\section{Charge counting in a wide graphene strip: limits and scaling}

\subsection{Premises and dimensional analysis}

Let $P(n)$ be the probability that $n$ electrons pass from left to right in a time $t$, and let $\chi(\lambda)=\sum_n P(n)e^{i\lambda n}$. With $e>0$, the reservoirs have electrochemical potentials $\pm eV/2$ about the Dirac point and a common temperature $T$. For non-interacting electrons and phase-coherent scattering, the Levitov--Lesovik formula gives the part of $\ln\chi$ linear in $t$ at long times:
\begin{equation}
\ln\chi=\frac{t}{h}\sum_n\int dE\,\ln\!\left[1+\tau_n f_L(1-f_R)(e^{i\lambda}-1)+\tau_n f_R(1-f_L)(e^{-i\lambda}-1)\right].
\label{eq:LL}
\end{equation}
The sum includes spin and valley, and $\tau_n$ is a transmission probability.

The strip has length $L$ and width $W$, infinite-mass edges and infinitely doped leads. Its transverse wave numbers are $q_n=(n+\tfrac12)\pi/W$, $n=0,1,\ldots$, each fourfold degenerate. With $\varepsilon=E/\hbar v_F$, where $v_F$ is an assumed model velocity of 10⁶ m/s, the Dirac equation reads $\partial_x\psi=(i\varepsilon\sigma_x+q\sigma_z)\psi$. The lead states are eigenvectors of $\sigma_x$. The transfer matrix over $L$ has unit determinant, so the transmission amplitude is the inverse of its diagonal element for left movers:
\begin{equation}
\tau=\left[\cosh^2\kappa L+\frac{\varepsilon^2}{\kappa^2}\sinh^2\kappa L\right]^{-1},\qquad \kappa^2=q^2-\varepsilon^2.
\label{eq:tau}
\end{equation}
At $E=0$ this is $\tau_n=1/\cosh^2 q_nL$.

Four energies, $eV$, $k_BT$, $\hbar v_F/L$ and $h/t$, give three ratios; $W/L$ and $\lambda$ complete the set. Long time makes $\ln\chi$ proportional to $t$. For $W/L\to\infty$ the mode sum becomes an integral over $x=qL$ with prefactor
\begin{equation}
\mathcal N=\frac{4W}{\pi L}.
\end{equation}
If $eV$ and $k_BT$ are small compared with $\hbar v_F/L$, $\tau$ may be taken at $E=0$. Then, with $u=eV/k_BT$,
\begin{equation}
\ln\chi=\mathcal N\,\frac{k_BT\,t}{h}\,K(u,\lambda).
\label{eq:scaling}
\end{equation}

\subsection{The energy integral}

Put $s=i\lambda$ and $y=E/k_BT$. Bringing the bracket in \eqref{eq:LL} to a common denominator turns it into $(\cosh y+\cosh\theta)/(\cosh y+\cosh\frac u2)$, where
\begin{equation}
\cosh\theta=(1-\tau)\cosh\tfrac u2+\tau\cosh\!\left(\tfrac u2+s\right).
\end{equation}
Since $\int_{-\infty}^{\infty}dy\,\sinh\theta/(\cosh y+\cosh\theta)=2\theta$, integration over $\theta$ gives
\begin{equation}
K(u,\lambda)=\int_0^\infty dx\left[\theta^2-\tfrac{u^2}{4}\right],\qquad \tau=\frac{1}{\cosh^2x},
\label{eq:K}
\end{equation}
on the branch with $\theta=u/2$ at $s=0$. Three derivatives of $\theta^2$ at $s=0$ give, per channel and with $k=\coth(u/2)$,
\begin{align}
\kappa_1&=u\tau,\qquad \kappa_2=2\tau^2+u k\,\tau(1-\tau),\\
\kappa_3&=u\tau(1-\tau^2)+3\tau^2(1-\tau)(2k-uk^2).
\end{align}
The integrals of $\tau,\tau^2,\tau^3$ over $x$ are $1,\frac23,\frac8{15}$. The cumulants of $n$ are therefore $C_j=\mathcal N(k_BTt/h)\,c_j$ with
\begin{equation}
c_1=u,\qquad c_2=\frac43+\frac{uk}{3},\qquad c_3=\frac{7u}{15}+\frac25\left(2k-uk^2\right).
\label{eq:c}
\end{equation}

\subsection{Bias against temperature}

For $u\ll1$, $k=2/u+u/6-u^3/360+\cdots$, and
\begin{equation}
c_2=2+\frac{u^2}{18}+\cdots,\qquad c_3=\frac u3-\frac{2u^3}{225}+\cdots .
\label{eq:small}
\end{equation}
For $u\gg1$ and fixed real $s$, keeping the growing exponential in $\cosh\theta$ gives $\theta=u/2+\ell+O(e^{-u})$ with $\ell=\ln[1+\tau(e^s-1)]$. Hence
\begin{equation}
\theta^2-\frac{u^2}{4}=u\ell+\ell^2+O(ue^{-u}).
\label{eq:large}
\end{equation}
The first term is the zero-temperature result: each channel has the binomial generating function $[1+\tau(e^{i\lambda}-1)]^{eVt/h}$, with $eVt/h$ attempts. Its second and third cumulants per attempt are $\tau(1-\tau)$ and $\tau(1-\tau)(1-2\tau)$. The term $\ell^2$ is the leading thermal correction. Summed over modes,
\begin{equation}
c_2\to\frac u3+\frac43,\qquad c_3\to\frac u{15}+\frac45 .
\end{equation}
These lines meet the leading terms of \eqref{eq:small} at $u=2$ for the variance and at $u=3$ for the third cumulant. The slope of $c_3$ falls from $1/3$ to $1/15$ across its crossover.

The matching of the thermal and the high-bias limits is shown in the figure, which plots the full $c_2$ and $c_3$ of \eqref{eq:c} against $u$ together with their limiting lines, for a wide strip with $\tau$ taken at $E=0$. The variance runs above both of its lines and the third cumulant below both of its own, so each passes smoothly from one regime to the other around the crossings at $u=2$ and $u=3$.

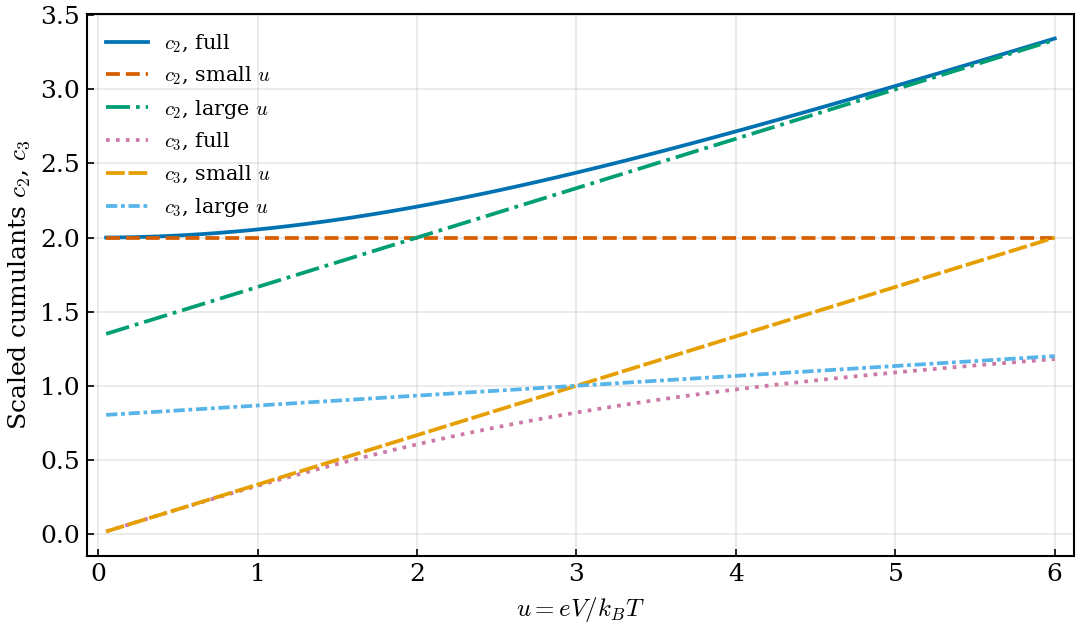

\subsection{Counting field at zero temperature}

With $z=e^s-1$, differentiation with respect to $z$ and the substitution $\tanh x$ give
\begin{equation}
\ln\chi=\mathcal N\frac{eVt}{h}\,\Phi(s),\qquad \Phi(s)=\int_0^\infty dx\,\ln\!\left(1+\frac{z}{\cosh^2x}\right)=\operatorname{arsinh}^2\!\sqrt{e^s-1}.
\label{eq:phi}
\end{equation}
For real $s$ its regimes are
\begin{equation}
\Phi=\begin{cases}
s+\dfrac{s^2}{6}+\dfrac{s^3}{90}+\cdots, & |s|\ll1,\\
\left(\dfrac s2+\ln2\right)^2+O(se^{-s}), & s\to\infty,\\
-\dfrac{\pi^2}{4}+\pi e^{s/2}+\cdots, & s\to-\infty.
\end{cases}
\end{equation}
The leading terms $s$ and $s^2/4$ meet at $s=4$; $s$ and $-\pi^2/4$ meet at $s=-\pi^2/4$. At zero temperature $n\ge0$, so the last limit gives $\ln P(0)=-(\pi^2/4)\,\mathcal N eVt/h$ to leading order in $W/L$.

\subsection{Width and energy}

Let $r=W/L$ and $S=\sum_{n\ge0}\tau_n$ for one spin and valley at $E=0$. Poisson summation gives the wide limit, and the mode $n=0$ gives the narrow one:
\begin{equation}
S=\frac r\pi\left[1-4\pi r e^{-\pi r}+\cdots\right],\qquad
S=4e^{-\pi/r}\left[1-2e^{-\pi/r}+\cdots\right].
\end{equation}
The exponents of the two corrections are equal at $W=L$, which marks the crossover.

For the energy dependence put $\eta=EL/\hbar v_F$ and expand \eqref{eq:tau} to order $\eta^2$:
\begin{equation}
\int_0^\infty\tau\,dx=1+A\eta^2+\cdots,\qquad
A=\int_0^\infty\frac{dx}{\cosh^2x}\left[\frac{\tanh x}{x}-\frac{\tanh^2x}{x^2}\right],
\end{equation}
with $A=$ 0.101. The mean count weights this with $f_L-f_R$, so its relative correction is
\begin{equation}
\frac{\delta C_1}{C_1}=A\left(\frac{L}{\hbar v_F}\right)^2\left[\frac{(eV)^2}{12}+\frac{\pi^2(k_BT)^2}{3}\right].
\label{eq:dc}
\end{equation}
For $|\eta|\gg1$, modes with $x>|\eta|$ contribute less than $1/|\eta|$, because $\tau\le1/(1+x^2)$ there. For $x<|\eta|$, averaging over the rapid longitudinal phase gives $\tau\to\sqrt{1-x^2/\eta^2}$, and the integral tends to $\pi|\eta|/4$. This meets the Dirac-point value 1 at $|E|=4\hbar v_F/\pi L$.

\subsection{Numbers for a model strip}

Take $L=$ 100 nm, $W=$ 1000 nm, $V=$ 0.5 mV and $t=$ 100 ns. Then $\mathcal N=$ 12.7, there are 1.21 × 10⁴ attempts per channel, and the mean count is 1.54 × 10⁵. The crossovers $u=2$ and $u=3$ lie at 2.90 K and 1.93 K. The energy crossover is at 8.38 meV. Equation \eqref{eq:c} gives the following ratios.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $u$ & $C_2/C_1$ & $C_3/C_1$\\ \hline
0.1 & 58.0 & 0.356 & 0.0805\\
1 & 5.80 & 0.565 & 0.201\\
10 & 0.580 & 3.48 & 0.330
\end{tabular}
\end{center}

At 1 K the standard deviation of the count is 295. The relative width correction to $S$ is 2.9 × 10⁻¹² in magnitude. The energy correction \eqref{eq:dc} at 10 K is 0.0057, below one per cent. Both the velocity and the resulting energy scale belong to the model.